# Upper failure-rate bound from a beam test without failures

Let $N$ power devices each receive a neutron fluence $F$ under bias, and let none of them fail. The task is to find the smallest upper bound on the neutron-induced failure rate per device in the field that this outcome supports at a chosen confidence $C$. The result is

$$
\lambda_U=-\frac{\phi\,\ln(1-C)}{N F},
$$

where $\phi$ is the neutron flux in the field.

## Premises and conventions

A failure is a permanent, detectable loss of function caused by a neutron. The rate $\lambda\ge 0$ is the probability of such a failure per unit of time under bias, for a device that has survived so far. The confidence satisfies $0<C<1$, and $N$, $F$ and $C$ are fixed before the test. The derivation uses five premises.

1. **Same operating point.** The devices in the beam and in the field have the same reverse voltage and the same temperature.
2. **Linear response without memory.** A surviving device exposed to the spectral flux $\varphi(E)$, the flux per unit of neutron energy $E$, fails with probability $\mathrm dt\int_0^\infty s(E)\,\varphi(E)\,\mathrm dE$ in the short time $\mathrm dt$. The energy-dependent failure cross-section $s(E)$ depends neither on earlier exposure nor on the direction of incidence.
3. **Same spectral shape.** If $\varphi(E)$ is the spectral flux in the field, the beam has the spectral flux $a(t)\,\varphi(E)$. The acceleration factor $a(t)$ may vary in time but does not depend on energy.
4. **Same counting threshold.** The field flux $\phi$ and the beam fluence $F$ both count neutrons above the same energy $E_0$.
5. **Equal and independent devices.** All devices have the same $s(E)$, and the failure of one does not change the failure probability of another.

## From beam fluence to field time

By premise 2, the failure rate in the field is

$$
\lambda=\int_0^\infty s(E)\,\varphi(E)\,\mathrm dE .
$$

The counted field flux is

$$
\phi=\int_{E_0}^\infty \varphi(E)\,\mathrm dE ,
$$

and it is taken to be positive. In the beam, premise 3 multiplies the spectral flux by $a(t)$. Since this factor does not depend on energy, it can be taken out of the integral, and the failure rate in the beam is

$$
\int_0^\infty s(E)\,a(t)\,\varphi(E)\,\mathrm dE=a(t)\,\lambda .
$$

For an exposure that lasts from $t=0$ to $t=T$, the counted fluence is

$$
F=\int_0^T\mathrm dt\int_{E_0}^\infty a(t)\,\varphi(E)\,\mathrm dE
=\phi\int_0^T a(t)\,\mathrm dt .
$$

Hence

$$
\int_0^T a(t)\,\mathrm dt=\frac{F}{\phi}.
$$

The quotient $F/\phi$ is a time. It is the duration of field exposure that delivers the same counted fluence as the beam. The threshold $E_0$ enters $F$ and $\phi$ through the same integral, so it cancels from this quotient. Neutrons below $E_0$ may contribute to $\lambda$; premise 3 ensures that the beam accelerates their contribution by the same factor.

It is useful to define the failure cross-section per counted neutron,

$$
\sigma=\frac{\lambda}{\phi}.
$$

It has the dimension of an area. The expected number of failure-causing events per device position, if a failed device were replaced at once, is $\lambda F/\phi=\sigma F$.

## Probability that no device fails

Let $S(t)$ be the probability that one device has survived the beam up to time $t$. To survive until $t+\mathrm dt$, it must survive until $t$ and then not fail during $\mathrm dt$. To first order in $\mathrm dt$,

$$
S(t+\mathrm dt)=S(t)\,[1-a(t)\lambda\,\mathrm dt].
$$

Subtracting $S(t)$ and dividing by $\mathrm dt$ gives

$$
\frac{\mathrm dS}{\mathrm dt}=-a(t)\,\lambda\,S(t),\qquad S(0)=1 .
$$

Separation of variables and integration from $0$ to $T$ yield

$$
\ln S(T)=-\lambda\int_0^T a(t)\,\mathrm dt=-\frac{\lambda F}{\phi},
$$

so that

$$
S(T)=e^{-\lambda F/\phi}=e^{-\sigma F}.
$$

By premise 5, the probability that all $N$ devices survive is the product of $N$ equal factors. With $K$ denoting the number of failed devices,

$$
P(K=0\mid\lambda)=\left(e^{-\lambda F/\phi}\right)^N
=e^{-N F\lambda/\phi}. \tag{1}
$$

This probability decreases strictly as $\lambda$ increases. A high field rate is therefore hard to reconcile with a test without failures, and the confidence level determines where the bound is placed.

## Why the Poisson formula applies to devices that can fail once

A device that has failed is no longer at risk. If it is left in place, each device contributes at most one failure, with probability

$$
p=1-e^{-\sigma F}.
$$

The number of failures then has the binomial distribution

$$
P_{\mathrm{bin}}(K=k)=\binom{N}{k}p^k(1-p)^{N-k}.
$$

Now consider a test in which every failed device is replaced immediately by a fresh one. There are then $N$ devices at risk throughout, and the total failure probability per unit of fluence is $N\sigma$, whatever has happened before. Let $\mu=N\sigma F$ and let $P_k(\mu)$ be the probability of $k$ failures. The count reaches $k$ from $k-1$ and leaves $k$ for $k+1$, so

$$
\frac{\mathrm dP_0}{\mathrm d\mu}=-P_0,\qquad
\frac{\mathrm dP_k}{\mathrm d\mu}=P_{k-1}-P_k\quad(k\ge1),
$$

with $P_0(0)=1$ and $P_k(0)=0$ for $k\ge1$. The solution is the Poisson distribution

$$
P_k(\mu)=\frac{\mu^k e^{-\mu}}{k!}.
$$

Indeed, for $k\ge1$ the product rule gives

$$
\frac{\mathrm d}{\mathrm d\mu}\frac{\mu^k e^{-\mu}}{k!}
=\frac{\mu^{k-1}e^{-\mu}}{(k-1)!}-\frac{\mu^k e^{-\mu}}{k!},
$$

and the initial values are satisfied.

The two distributions have the same zero-failure probability:

$$
P_{\mathrm{bin}}(K=0)=(1-p)^N=e^{-N\sigma F}=P_0(\mu).
$$

They differ for one failure. With $q=\sigma F>0$, the binomial probability is $N(e^q-1)e^{-Nq}$, whereas the Poisson probability is $Nq\,e^{-Nq}$. Since $e^q-1>q$, the first is larger. The equality at $K=0$ needs neither a large $N$ nor a small $p$. It follows from the absence of any replacement when no device has failed.

## Construction of the confidence bound

A confidence statement belongs to a rule that specifies what is reported for every possible outcome. Use the following rule:

- If $K=0$, report $\lambda\le\lambda_U$, with a number $\lambda_U$ fixed in advance.
- If $K\ge1$, report no finite upper bound.

The rule has confidence $C$ if, for every true rate $\lambda\ge0$, the probability of a false report is at most $1-C$. A report without a finite bound cannot be false.

Choose $\lambda_U$ so that the probability of no failure at this rate equals $1-C$:

$$
e^{-N F\lambda_U/\phi}=1-C. \tag{2}
$$

Taking the logarithm gives

$$
-\frac{N F\lambda_U}{\phi}=\ln(1-C),
$$

and therefore

$$
\boxed{\lambda_U=-\frac{\phi\,\ln(1-C)}{N F}} \tag{3}
$$

The number is positive because $0<1-C<1$ makes the logarithm negative.

**The rule has the stated confidence.** There are two cases.

If $\lambda\le\lambda_U$, the report is true for $K=0$ and cannot be false for $K\ge1$. The probability of a false report is zero.

If $\lambda>\lambda_U$, the report is false precisely when $K=0$. By equations (1) and (2), this happens with probability

$$
e^{-N F\lambda/\phi}<e^{-N F\lambda_U/\phi}=1-C .
$$

The probability of a false report is thus at most $1-C$ for every true rate.

**No smaller bound will do.** Suppose that a number $L$ with $0\le L<\lambda_U$ were reported for $K=0$. Choose a true rate $\lambda$ between $L$ and $\lambda_U$. The report $\lambda\le L$ would be false whenever $K=0$, which has probability

$$
e^{-N F\lambda/\phi}>e^{-N F\lambda_U/\phi}=1-C .
$$

This exceeds the permitted error probability. Equation (3) therefore gives the smallest bound that can be reported after a test without failures at confidence $C$.

## Cross-section and FIT

Division of equation (3) by $\phi$ gives the corresponding bound on the failure cross-section,

$$
\sigma_U=\frac{\lambda_U}{\phi}=-\frac{\ln(1-C)}{N F}.
$$

This form separates the test from the place of use. The test fixes $\sigma_U$, and multiplication by the field flux gives $\lambda_U$, provided that the field spectrum has the shape required by premise 3.

One FIT is one failure per $10^9$ device-hours. If $\phi$ is expressed in neutrons per unit area and hour, and $F$ in neutrons per the same unit area, equation (3) gives a rate per hour. Its numerical value in FIT is

$$
\Lambda_U=-10^9\,\frac{\phi\,\ln(1-C)}{N F}.
$$

The hours are hours under the bias of the test, in accordance with the definition of $\lambda$.

## What the bound says about the rate

The likelihood of the observed outcome is $e^{-NF\lambda/\phi}$. On the range $\lambda\ge0$ it is largest at $\lambda=0$. The maximum-likelihood estimate is therefore zero, while the upper bound is positive. The value $\lambda_U$ limits the rate and does not estimate it.

The confidence $C$ describes the rule over repeated tests at a fixed true rate. A probability for $\lambda$ itself requires a prior distribution. Take a prior density that is constant for $\lambda\ge0$, and write $g=NF/\phi$. The likelihood has the finite integral $1/g$, so the normalized posterior density is $g e^{-g\lambda}$. It follows that

$$
P(\lambda\le\lambda_U\mid K=0)
=\int_0^{\lambda_U}g e^{-g\lambda}\,\mathrm d\lambda
=1-e^{-g\lambda_U}=C .
$$

With this prior, the posterior probability has the same numerical value as the confidence. Its meaning is different, because it depends on the prior as an additional premise.

## Planning the exposure

To demonstrate that the rate is no larger than a target $\lambda_*>0$, the test must satisfy $\lambda_U\le\lambda_*$. Equation (3) turns this into a requirement on the total fluence summed over the devices:

$$
N F\ge-\frac{\phi\,\ln(1-C)}{\lambda_*}.
$$

The number of devices and the fluence per device enter through their product. Under premise 5, doubling either one halves the bound.

A sufficient exposure does not guarantee a test without failures. Equation (2) gives $e^{-NF/\phi}=(1-C)^{1/\lambda_U}$ when rates are expressed in one fixed unit. Inserting this into equation (1) yields

$$
P(K=0\mid\lambda)=(1-C)^{\lambda/\lambda_U}. \tag{4}
$$

At $\lambda=\lambda_U$, the chance of passing is $1-C$. To find the rate $\lambda_{1/2}$ at which the chance is one half, set the right-hand side of equation (4) to $1/2$ and take the logarithm:

$$
\lambda_{1/2}=-\frac{\ln2}{\ln(1-C)}\,\lambda_U .
$$

For a confidence above one half, $-\ln(1-C)>\ln2$, and this rate lies below the bound. A design intended to pass with probability at least one half must then have a true rate below the rate that the test demonstrates.

## Numerical illustration: SiC Schottky diodes at half rated voltage

Consider a model test of 50 SiC Schottky diodes with a rated voltage of 1200 V. Each diode is held at a reverse voltage of 600 V, half the rated value, and receives a fluence of 1.0 × 10¹⁰ cm$^{-2}$ of neutrons above 10 MeV. No diode fails. The required confidence is 0.9, and the premises stated above are taken to hold.

The field flux above the same threshold is assumed to be 0.005 cm$^{-2}$ s$^{-1}$. With 3600 s in an hour, this is 18 cm$^{-2}$ h$^{-1}$.

The calculation proceeds in four steps.

1. The logarithmic factor is $-\ln(1-C)=$ 2.303.
2. The total fluence summed over the diodes is $NF=$ 5.00 × 10¹¹ cm$^{-2}$.
3. Their quotient is the cross-section bound, $\sigma_U=$ 4.61 × 10⁻¹² cm$^2$ per diode.
4. Multiplication by the hourly field flux gives $\lambda_U=$ 8.29 × 10⁻¹¹ h$^{-1}$ per diode.

Multiplying the last value by $10^9$ h gives

$\Lambda_U=$ **0.0829 FIT per diode**.

The equivalent field exposure provides a second route to the same number. The test corresponds to $NF/\phi=$ 2.78 × 10¹⁰ device-hours in the field. Dividing the logarithmic factor by this exposure again gives $\lambda_U$.

By equation (4), a diode type with a true rate of 0.0250 FIT would pass this test with probability one half. At a true rate equal to the bound, the probability of passing would be 0.10.

The plot below shows the probability of passing against the true failure rate, for 50 diodes, a fluence of 1.0 × 10¹⁰ cm$^{-2}$ per diode and a field flux of 0.005 cm$^{-2}$ s$^{-1}$. The curve falls to one half at $\lambda_{1/2}$, well below the bound, and reaches $1-C$ only at the bound itself. Diode types with rates between these two marks meet the demonstrated limit, yet are more likely to fail the test than to pass it.

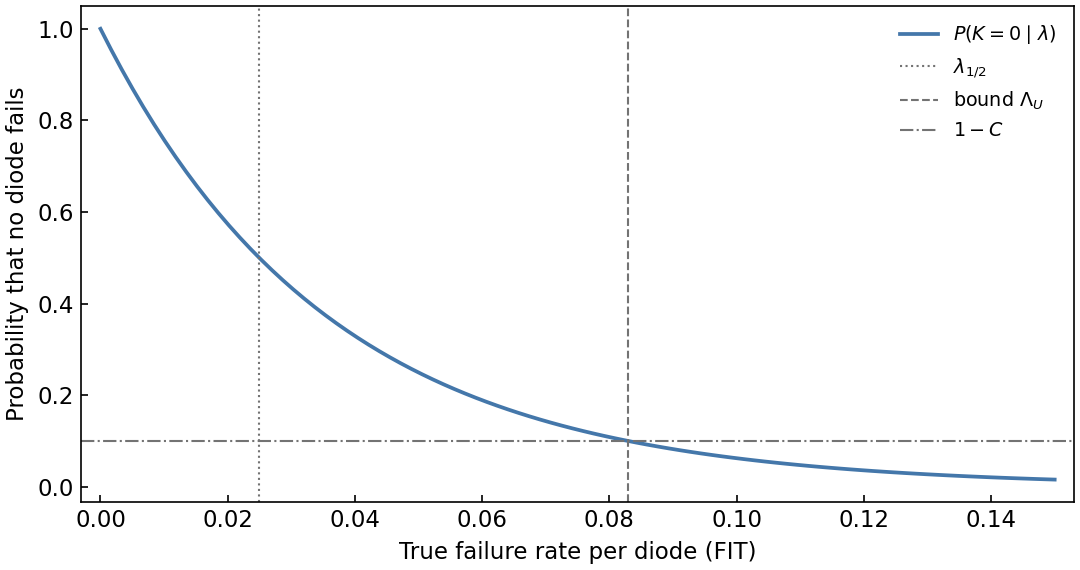

The bound applies to the model's diodes at 600 V, at the test temperature and in the assumed field flux. Under the stated premises, the test without failures supports a neutron-induced failure rate of at most 0.0829 FIT per diode at confidence 0.9.